Dear colleague,

A voltage edge on a through-silicon via drives a displacement current through the via's oxide liner, and this current lifts the potential of the silicon body on its way to ground. The six problems below lead from charge conservation to the peak of that noise, and then to numbers for your via.

The model has these premises. The liner is a constant capacitance C between the via metal and a single body node. The body node is connected to ground through a resistance R and has no other current path and no other capacitance. An ideal source sets the via voltage Vs(t). All voltages are measured from ground, and v(t) is the voltage of the body node. Before t = 0 both Vs and v are zero.

PROBLEM 1. The node equation

Find the differential equation that links v(t) to Vs(t).

Solution. The voltage across the liner is Vs − v, counted from via to body. The current through the liner into the body node is therefore C d(Vs − v)/dt. The current leaving the node through the body contact is v/R. The node stores no charge of its own, so the two are equal:

   C d(Vs − v)/dt = v/R.

Multiply by R, set τ = RC, and collect the terms in v:

   τ dv/dt + v = τ dVs/dt.   (1)

The source enters through its slope alone. A constant via voltage leaves v with no drive.

PROBLEM 2. Response to any continuous edge

Solve (1) for a via voltage that is continuous and piecewise smooth and starts from zero.

Solution. Divide (1) by τ and multiply by exp(t/τ). The left side becomes a total derivative:

   d/dt [v exp(t/τ)] = exp(t/τ) dVs/dt.

The current v/R is finite, so the liner voltage Vs − v cannot jump. Since Vs is continuous, v is continuous too, and we may integrate from 0 to t across any corner of the edge. With v(0) = 0,

   v(t) = ∫₀ᵗ exp(−(t − s)/τ) (dVs/ds) ds.   (2)

Each small step dVs of the via voltage lifts the body by the same dVs, and that contribution then decays with the time constant τ.

PROBLEM 3. The ramp and its peak

The via voltage rises linearly from 0 to V > 0 during a time tᵣ and then stays at V. Find v(t), and show when it is largest.

Solution. The slope is V/tᵣ for 0 < t < tᵣ and zero afterwards. During the ramp, (2) gives

   v(t) = V (τ/tᵣ) [1 − exp(−t/τ)],   0 ≤ t ≤ tᵣ.   (3)

After the ramp the integral in (2) stops at s = tᵣ:

   v(t) = V (τ/tᵣ) [exp(tᵣ/τ) − 1] exp(−t/τ),   t ≥ tᵣ.   (4)

At t = tᵣ both expressions have the same value, as continuity requires. The derivative of (3) is (V/tᵣ) exp(−t/τ), which is positive, so v rises throughout the ramp. Expression (4) falls throughout its range. The maximum therefore lies at the end of the ramp:

   v_peak = V (τ/tᵣ) [1 − exp(−tᵣ/τ)],   τ = RC.   (5)

PROBLEM 4. Bounds, trends and charge

(a) Show that v_peak lies below both V and Vτ/tᵣ, and that it grows with R. (b) Find what fraction of the total charge CV has passed through the body contact when the ramp ends.

Solution. (a) Let x = tᵣ/τ. Then (5) reads v_peak = V f(x), where

   f(x) = [1 − exp(−x)]/x = ∫₀¹ exp(−xy) dy.   (6)

For x > 0 the integrand is below 1 when y > 0, so f(x) < 1 and v_peak < V. The numerator 1 − exp(−x) is also below 1, so f(x) < 1/x and v_peak < Vτ/tᵣ.

These bounds are the two limits of the result. As x → 0, f(x) → 1, and the body follows the full swing. As x → ∞, x f(x) → 1, and the peak approaches Vτ/tᵣ = RCV/tᵣ, which is the resistance times the current CV/tᵣ.

The integrand in (6) falls as x grows, for every y > 0, so f decreases with x. At fixed C and tᵣ a larger R means a smaller x, and hence a larger peak.

(b) Integrate the node equation of Problem 1 from 0 to tᵣ. The charge that has passed through R is

   ∫₀^tᵣ (v/R) dt = C (V − v_peak).

Its fraction of CV is 1 − f(x). The remaining charge C v_peak passes while v decays to zero, because the liner voltage then climbs from V − v_peak to V. The total is CV, whatever the values of R and tᵣ.

PROBLEM 5. The resistance that meets a noise limit

The peak must not exceed v_max, with 0 < v_max < V. Find the largest permitted R at fixed C and tᵣ.

Solution. Let p = v_max/V. At the limit f(x) = p, or

   1 − exp(−x) = p x.

Since f falls continuously from 1 to 0, there is one positive solution. Put u = x − 1/p. Then exp(−x) = 1 − px = −pu, while also exp(−x) = exp(−u) exp(−1/p). Equating the two gives

   u exp(u) = −(1/p) exp(−1/p).

One root is u = −1/p. It means x = 0, which entered when f(x) = p was multiplied by x, and it is discarded. The other root is given by the principal branch W₀ of the Lambert function, which is defined by W₀(z) exp(W₀(z)) = z with W₀ ≥ −1. Hence

   x = 1/p + W₀(−exp(−1/p)/p),   R_max = tᵣ/(C x).   (7)

Because the peak grows with R, every R up to R_max meets the limit.

The bound f(x) < 1/x gives a simpler sufficient choice, R = p tᵣ/C. It makes x = 1/p, so the peak is below pV = v_max.

PROBLEM 6. Your via

The edge has a height of 1 V and lasts 20 ps. The liner capacitance is 50 fF and the body contact path has 500 Ω. (a) Find the peak body noise. (b) Find the peak current in the contact, the fraction of the charge passed by the end of the ramp, and the time the noise then takes to fall to a tenth of its peak. (c) Find the largest contact resistance that keeps the peak at or below 0.2 V for the same edge and capacitance.

Solution. (a) The time constant and the scaled ramp duration are

   τ = RC = 25 ps,   x = tᵣ/τ = 0.800.

Equation (5) then gives

   v_peak = 1 V × 1.25 × [1 − exp(−0.800)] = 0.688 V.

The body node thus rises by more than half of the via's swing. The bound Vτ/tᵣ would be 1.25 V, which is above the swing itself, so here V is the tighter of the two bounds from Problem 4. The factor in square brackets has to be kept.

(b) The contact current peaks together with v, at

   v_peak/R = 1.38 mA.

By the end of the ramp, 31.2 % of the charge CV has passed through the contact. From then on the noise follows (4), and it reaches a tenth of its peak after a further

   τ ln 10 = 57.6 ps.

(c) The limit corresponds to p = 0.200. Equation (7) gives x = 4.97 and

   R_max = 80.6 Ω.

The simpler choice R = p tᵣ/C gives 80 Ω, which is below R_max and so meets the limit as well.

R is varied in the plot of v_peak and its two bounds, with V = 1 V, tᵣ = 20 ps and C = 50 fF held fixed. The peak follows Vτ/tᵣ at small R and levels off towards V at large R. It crosses the limit of 0.2 V at R_max = 80.6 Ω.

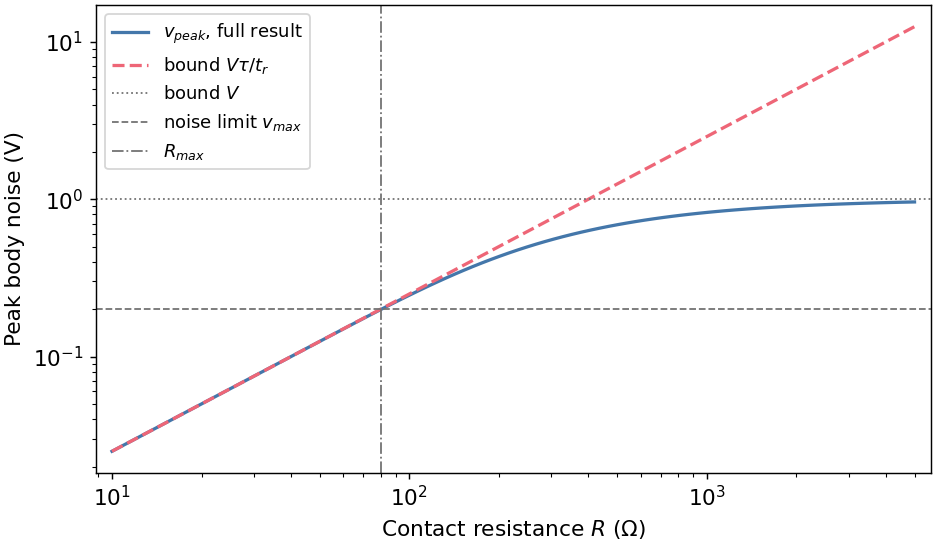

For your present contact path of 500 Ω, the model's answer is a peak body noise of 0.688 V, reached 20 ps after the edge begins.